# Count inflation by sizing error in a power-law population

## Question

A particle counter samples cleanroom air. The true cumulative number concentration of particles with diameter above $d$ is $N(>d)=A\,d^{-k}$. The counter assigns each particle an indicated diameter $d'$, and $\ln d'$ differs from $\ln d$ by a Gaussian error with mean zero and standard deviation $s$.

(a) Express the population in logarithmic diameter.
(b) Write the indicated cumulative concentration as an integral.
(c) Evaluate it and find the ratio of indicated to true concentration.
(d) Confirm the result by a second route.
(e) Separate the particles gained from those lost at the threshold.
(f) Find the effect on slope, size channels and effective threshold.
(g) State how the result depends on the meaning of "unbiased".
(h) Find the effect of a lower end to the power law.
(i) Evaluate the results for a cumulative slope of 2.1.

## Premises and conventions

1. **Population.** $N(>d)=A\,d^{-k}$ with $k>0$ for all $d>0$. Part (h) replaces this premise by a power law with a lower end. The constant $A$ has the dimension of concentration times length to the power $k$.
2. **Sizing error.** For each particle, $\varepsilon=\ln(d'/d)$ has the probability density
$$g(\varepsilon)=\frac{1}{s\sqrt{2\pi}}\exp\!\left(-\frac{\varepsilon^2}{2s^2}\right),\qquad s>0.$$
The same $s$ applies at every diameter. Logarithms are natural, so $s$ is a pure number.
3. **Counting.** Each particle in the sampled air is registered once, and there are no false counts. Sizing is therefore the one source of error in the model.
4. **Meaning of concentration.** "Indicated concentration" means the expected value. By linearity of expectation, it is the sum over particles of the probability that each is indicated above the threshold, per volume of air.

The threshold diameter is $D$. The true and indicated cumulative concentrations there are
$$N_D=N(>D)=A\,D^{-k},\qquad N'_D=N'(>D).$$
The standard normal distribution function is
$$\Phi(z)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{z}e^{-t^2/2}\,dt=\tfrac12\,\mathrm{erfc}\!\left(-\frac{z}{\sqrt2}\right).$$
It satisfies $\Phi(-z)=1-\Phi(z)$.

## Solution (a): the population in logarithmic diameter

Measure the true size relative to the threshold by
$$u=\ln\frac{d}{D},\qquad d=D\,e^{u}.$$
A particle lies above the threshold when $u>0$. Substitution into the power law gives the concentration of particles with logarithmic size above $u$:
$$A\,(D e^{u})^{-k}=N_D\,e^{-ku}.$$
The concentration per unit of $u$ is minus the derivative of this cumulative function:
$$n(u)=-\frac{d}{du}\left(N_D e^{-ku}\right)=k\,N_D\,e^{-ku}.$$
The minus sign is needed because the cumulative concentration counts particles above $u$ and falls as $u$ rises.

The exponent $k$ belongs to the cumulative distribution and also to the density per unit of $\ln d$. The density per unit of diameter is
$$-\frac{dN}{dd}=kA\,d^{-(k+1)},$$
which has the exponent $k+1$. A slope read from a plot of this last density must be reduced by 1 before it is used as $k$.

## Solution (b): the indicated concentration as an integral

The indicated logarithmic size relative to the threshold is
$$\ln\frac{d'}{D}=\ln\frac{d}{D}+\ln\frac{d'}{d}=u+\varepsilon.$$
The particle is counted above the threshold when $u+\varepsilon>0$. Summing over all true sizes and all errors gives
$$N'_D=\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty} n(u)\,g(\varepsilon)\,\Theta(u+\varepsilon)\,d\varepsilon\,du,$$
where $\Theta$ is 1 for positive argument and 0 for negative argument. Its value at zero has no effect, because the line $u+\varepsilon=0$ has no area.

The integrand is nonnegative, so Tonelli's theorem permits either order of integration. Take the integral over $u$ first. For a fixed error $\varepsilon$, the counted particles have $u>-\varepsilon$, and their concentration follows from part (a):
$$\int_{-\varepsilon}^{\infty}k N_D e^{-ku}\,du=N_D\left[-e^{-ku}\right]_{-\varepsilon}^{\infty}=N_D\,e^{k\varepsilon}.$$
The upper limit contributes zero because $k>0$. Therefore
$$N'_D=N_D\int_{-\infty}^{\infty}e^{k\varepsilon}\,g(\varepsilon)\,d\varepsilon.$$

The integral is the mean of $e^{k\varepsilon}$. A positive error $\varepsilon$ lowers the true diameter needed for a count to $De^{-\varepsilon}$, and the number above that diameter is larger by $e^{k\varepsilon}$. A negative error raises the needed diameter and reduces the number by the corresponding factor.

## Solution (c): evaluation of the integral

Insert $g$ and collect the exponent:
$$k\varepsilon-\frac{\varepsilon^2}{2s^2}.$$
To complete the square, expand
$$-\frac{(\varepsilon-ks^2)^2}{2s^2}=-\frac{\varepsilon^2}{2s^2}+k\varepsilon-\frac{k^2s^2}{2}.$$
Adding $k^2s^2/2$ to both sides gives
$$k\varepsilon-\frac{\varepsilon^2}{2s^2}=\frac{k^2s^2}{2}-\frac{(\varepsilon-ks^2)^2}{2s^2}.$$
The first term on the right does not depend on $\varepsilon$ and leaves the integral:
$$\frac{N'_D}{N_D}=e^{k^2s^2/2}\int_{-\infty}^{\infty}\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(\varepsilon-ks^2)^2}{2s^2}\right]d\varepsilon.$$
The remaining integrand is a normalised Gaussian centred at $ks^2$, so its integral is 1. The result is

$$\boxed{\;N'(>D)=F\,N(>D),\qquad F=\exp\!\left(\frac{k^2s^2}{2}\right)\;}$$

Since $k$ and $s$ are positive, $F>1$: the indicated cumulative concentration is too high. The factor contains neither $D$ nor $A$, so it is the same at every threshold and for every concentration under the premises.

## Solution (d): a second route

Now take the integral over $\varepsilon$ first. A particle of true logarithmic size $u$ is counted with probability
$$P(\varepsilon>-u)=1-\Phi\!\left(-\frac{u}{s}\right)=\Phi\!\left(\frac{u}{s}\right).$$
The indicated concentration becomes
$$N'_D=\int_{-\infty}^{\infty}kN_D e^{-ku}\,\Phi\!\left(\frac{u}{s}\right)du.$$
Integrate by parts, using $\frac{d}{du}\Phi(u/s)=g(u)$:
$$N'_D=\left[-N_D e^{-ku}\Phi\!\left(\frac{u}{s}\right)\right]_{-\infty}^{\infty}+N_D\int_{-\infty}^{\infty}e^{-ku}g(u)\,du.$$

The boundary term vanishes at the upper end because $e^{-ku}\to0$ and $\Phi\le1$. At the lower end put $u=-t$ with $t>0$. The Gaussian tail bound $\Phi(-t/s)\le\frac12e^{-t^2/(2s^2)}$ gives
$$e^{kt}\,\Phi\!\left(-\frac{t}{s}\right)\le\tfrac12\exp\!\left(kt-\frac{t^2}{2s^2}\right)\to0\qquad(t\to\infty),$$
because the quadratic term outgrows the linear one. The boundary term is therefore zero at both ends.

In the remaining integral, substitute $u=-\varepsilon$. Since $g$ is even,
$$\int_{-\infty}^{\infty}e^{-ku}g(u)\,du=\int_{-\infty}^{\infty}e^{k\varepsilon}g(\varepsilon)\,d\varepsilon=e^{k^2s^2/2}.$$
This agrees with part (c). The tail bound also shows that the integral converges, although the total number of particles in the power law diverges as $d\to0$.

## Solution (e): particles gained and lost

Two groups are misclassified. Particles with $u<0$ and $u+\varepsilon>0$ are gained; particles with $u>0$ and $u+\varepsilon<0$ are lost.

**Gain.** This requires $\varepsilon>0$ and $-\varepsilon<u<0$. The concentration in that interval is $N_D(e^{k\varepsilon}-1)$. Relative to $N_D$, the gain is
$$G=\int_0^{\infty}(e^{k\varepsilon}-1)\,g(\varepsilon)\,d\varepsilon.$$
By the completed square of part (c),
$$\int_0^{\infty}e^{k\varepsilon}g(\varepsilon)\,d\varepsilon=F\left[1-\Phi\!\left(\frac{0-ks^2}{s}\right)\right]=F\,\Phi(ks).$$
Half of the errors are positive, so
$$G=F\,\Phi(ks)-\tfrac12.$$

**Loss.** This requires $\varepsilon<0$ and $0<u<-\varepsilon$. The concentration in that interval is $N_D(1-e^{k\varepsilon})$. The relative loss is
$$L=\int_{-\infty}^{0}(1-e^{k\varepsilon})\,g(\varepsilon)\,d\varepsilon=\tfrac12-F\,\Phi(-ks).$$

**Balance.** With $\Phi(ks)+\Phi(-ks)=1$,
$$G-L=F\left[\Phi(ks)+\Phi(-ks)\right]-1=F-1.$$
The inflation is thus the excess of gained over lost particles. Equal and opposite logarithmic errors do not cancel in the count, because for $\varepsilon>0$
$$(e^{k\varepsilon}-1)-(1-e^{-k\varepsilon})=2\left[\cosh(k\varepsilon)-1\right]>0.$$

## Solution (f): slope, channels and effective threshold

**Slope.** Since $F$ is independent of $D$,
$$-\frac{d\ln N'(>D)}{d\ln D}=-\frac{d\ln N(>D)}{d\ln D}=k.$$
The indicated distribution has the true slope, so $k$ may be taken from indicated data under these premises. With $s$ also known, the correction is
$$N(>D)=N'(>D)\,e^{-k^2s^2/2}.$$

**Size channels.** For a channel between $D_1$ and $D_2>D_1$, subtraction gives
$$N'(>D_1)-N'(>D_2)=F\left[N(>D_1)-N(>D_2)\right].$$
Each channel is inflated by the same factor as the cumulative count.

**Effective threshold.** Define $D_{\rm eff}$ as the true diameter above which the true concentration equals the indicated one at $D$:
$$A\,D_{\rm eff}^{-k}=A\,D^{-k}e^{k^2s^2/2}.$$
Taking the power $-1/k$ gives
$$D_{\rm eff}=D\,e^{-ks^2/2}.$$

**Particles indicated at $D$.** Their true logarithmic sizes have a density proportional to $n(u)\,g(-u)$. The exponent of this product is
$$-ku-\frac{u^2}{2s^2}=\frac{k^2s^2}{2}-\frac{(u+ks^2)^2}{2s^2}.$$
The density is a Gaussian centred at $-ks^2$ with standard deviation $s$. The median true diameter of these particles is therefore
$$D_{\rm med}=D\,e^{-ks^2}.$$
Its logarithmic shift is twice that of $D_{\rm eff}$. The two diameters answer different questions: $D_{\rm med}$ describes particles indicated at one size, while $D_{\rm eff}$ reproduces a cumulative count.

## Solution (g): the meaning of "unbiased"

Let the logarithmic error have mean $\mu$ instead of zero. Writing $\varepsilon=\mu+\eta$, where $\eta$ has the density $g$, gives
$$\frac{N'_D}{N_D}=e^{k\mu}\int_{-\infty}^{\infty}e^{k\eta}g(\eta)\,d\eta=\exp\!\left(k\mu+\frac{k^2s^2}{2}\right).$$
The boxed result is the case $\mu=0$. In that case the median of $d'/d$ is 1, and its mean follows from the same integral with $k$ replaced by 1:
$$\left\langle\frac{d'}{d}\right\rangle=e^{s^2/2}.$$

If instead the mean indicated diameter is required to equal the true diameter, then $e^{\mu+s^2/2}=1$, so $\mu=-s^2/2$. The factor becomes
$$F_{\rm mean}=\exp\!\left[\frac{k(k-1)s^2}{2}\right].$$
This exceeds 1 for $k>1$, equals 1 for $k=1$ and is below 1 for $k<1$. The convention must therefore be stated together with $s$.

The spread may also be given as the relative standard deviation $r$ of $d'$ at fixed $d$, meaning its standard deviation divided by its mean. The integral with $k$ replaced by 2 gives the second moment, so for $\mu=0$
$$r^2=\frac{e^{2s^2}}{\left(e^{s^2/2}\right)^2}-1=e^{s^2}-1,\qquad s=\sqrt{\ln(1+r^2)}.$$
The mean $\mu$ cancels from this ratio, so the conversion holds for both conventions.

## Solution (h): a lower end to the power law

Suppose that the power law holds above $D_{\min}<D$ and that there are no particles below $D_{\min}$. Define
$$b=\ln\frac{D}{D_{\min}}>0.$$
The true particles now have $u>-b$. For an error $\varepsilon<b$, the counted particles have $u>-\varepsilon$, as before, and their concentration is $N_De^{k\varepsilon}$. For $\varepsilon\ge b$, all particles are counted, and their concentration is $N_De^{kb}$. The inflation factor is
$$F_b=\int_{-\infty}^{b}e^{k\varepsilon}g(\varepsilon)\,d\varepsilon+e^{kb}\int_b^{\infty}g(\varepsilon)\,d\varepsilon.$$
The completed square evaluates the first integral, and the second is a Gaussian tail:
$$F_b=F\,\Phi\!\left(\frac{b}{s}-ks\right)+e^{kb}\,\Phi\!\left(-\frac{b}{s}\right).$$

Two limits check this expression. As $b\to\infty$, the first term tends to $F$ and the second vanishes by the tail bound of part (d), so $F_b\to F$. As $b\to0$,
$$F_b\to F\,\Phi(-ks)+\tfrac12=1-L.$$
With no particles below the threshold there is nothing to gain, and the loss alone remains. The inflation therefore needs a population below the threshold. The fraction
$$1-\frac{F_b}{F}$$
measures how much of the indicated count in the unlimited power law comes from true diameters below $D_{\min}$.

## Solution (i): cleanroom air

The cumulative slope is $k=$ 2.1. The counter has an assumed logarithmic sizing error $s=$ 0.2, with mean zero in $\ln d$. At the threshold $D=$ 300 nm, the indicated concentration is 1200 particles per cubic metre, taken as the expected value of premise 4.

**Inflation factor.** The exponent is
$$\frac{k^2s^2}{2}=\;$$
0.0882, and hence $F=$ 1.092. The indicated count is too high by 9.22 percent of the true count.

**Corrected concentration.** Division by $F$ gives $N(>D)=$ 1099 particles per cubic metre. The excess in the reading is 101 particles per cubic metre.

**Gain and loss.** Relative to the true count, $G=$ 0.224 and $L=$ 0.132. Their difference is 0.0922, which equals $F-1$.

**Diameters.** The effective threshold is $D_{\rm eff}=$ 287.7 nm. Particles indicated at the threshold have a median true diameter of 275.8 nm.

**Lower end.** If the population ends at an assumed $D_{\min}=$ 200 nm, part (h) gives $F_b=$ 1.083 in place of $F$. The same reading then corresponds to a true concentration of 1108 particles per cubic metre.

The curves for populations with a lower end fall increasingly below that of the unlimited power law as the sizing error grows. They show the inflation factor against $s$ at fixed $k=$ 2.1 and $D=$ 300 nm, without a lower end and for $D_{\min}=$ 100 nm and 200 nm. At the assumed $s=$ 0.2, marked by the vertical line, the three factors are still close together.

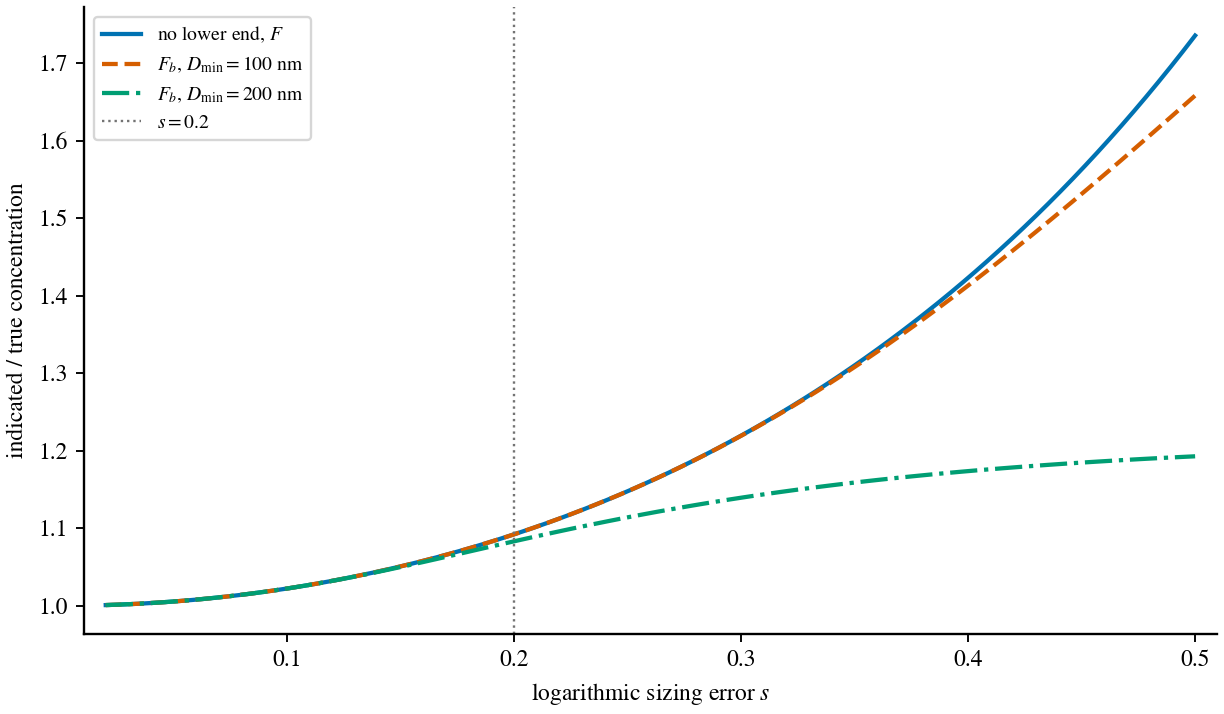

For the unlimited power law and the assumed sizing error, the answer is therefore a true concentration of **1099 particles per cubic metre** above 300 nm.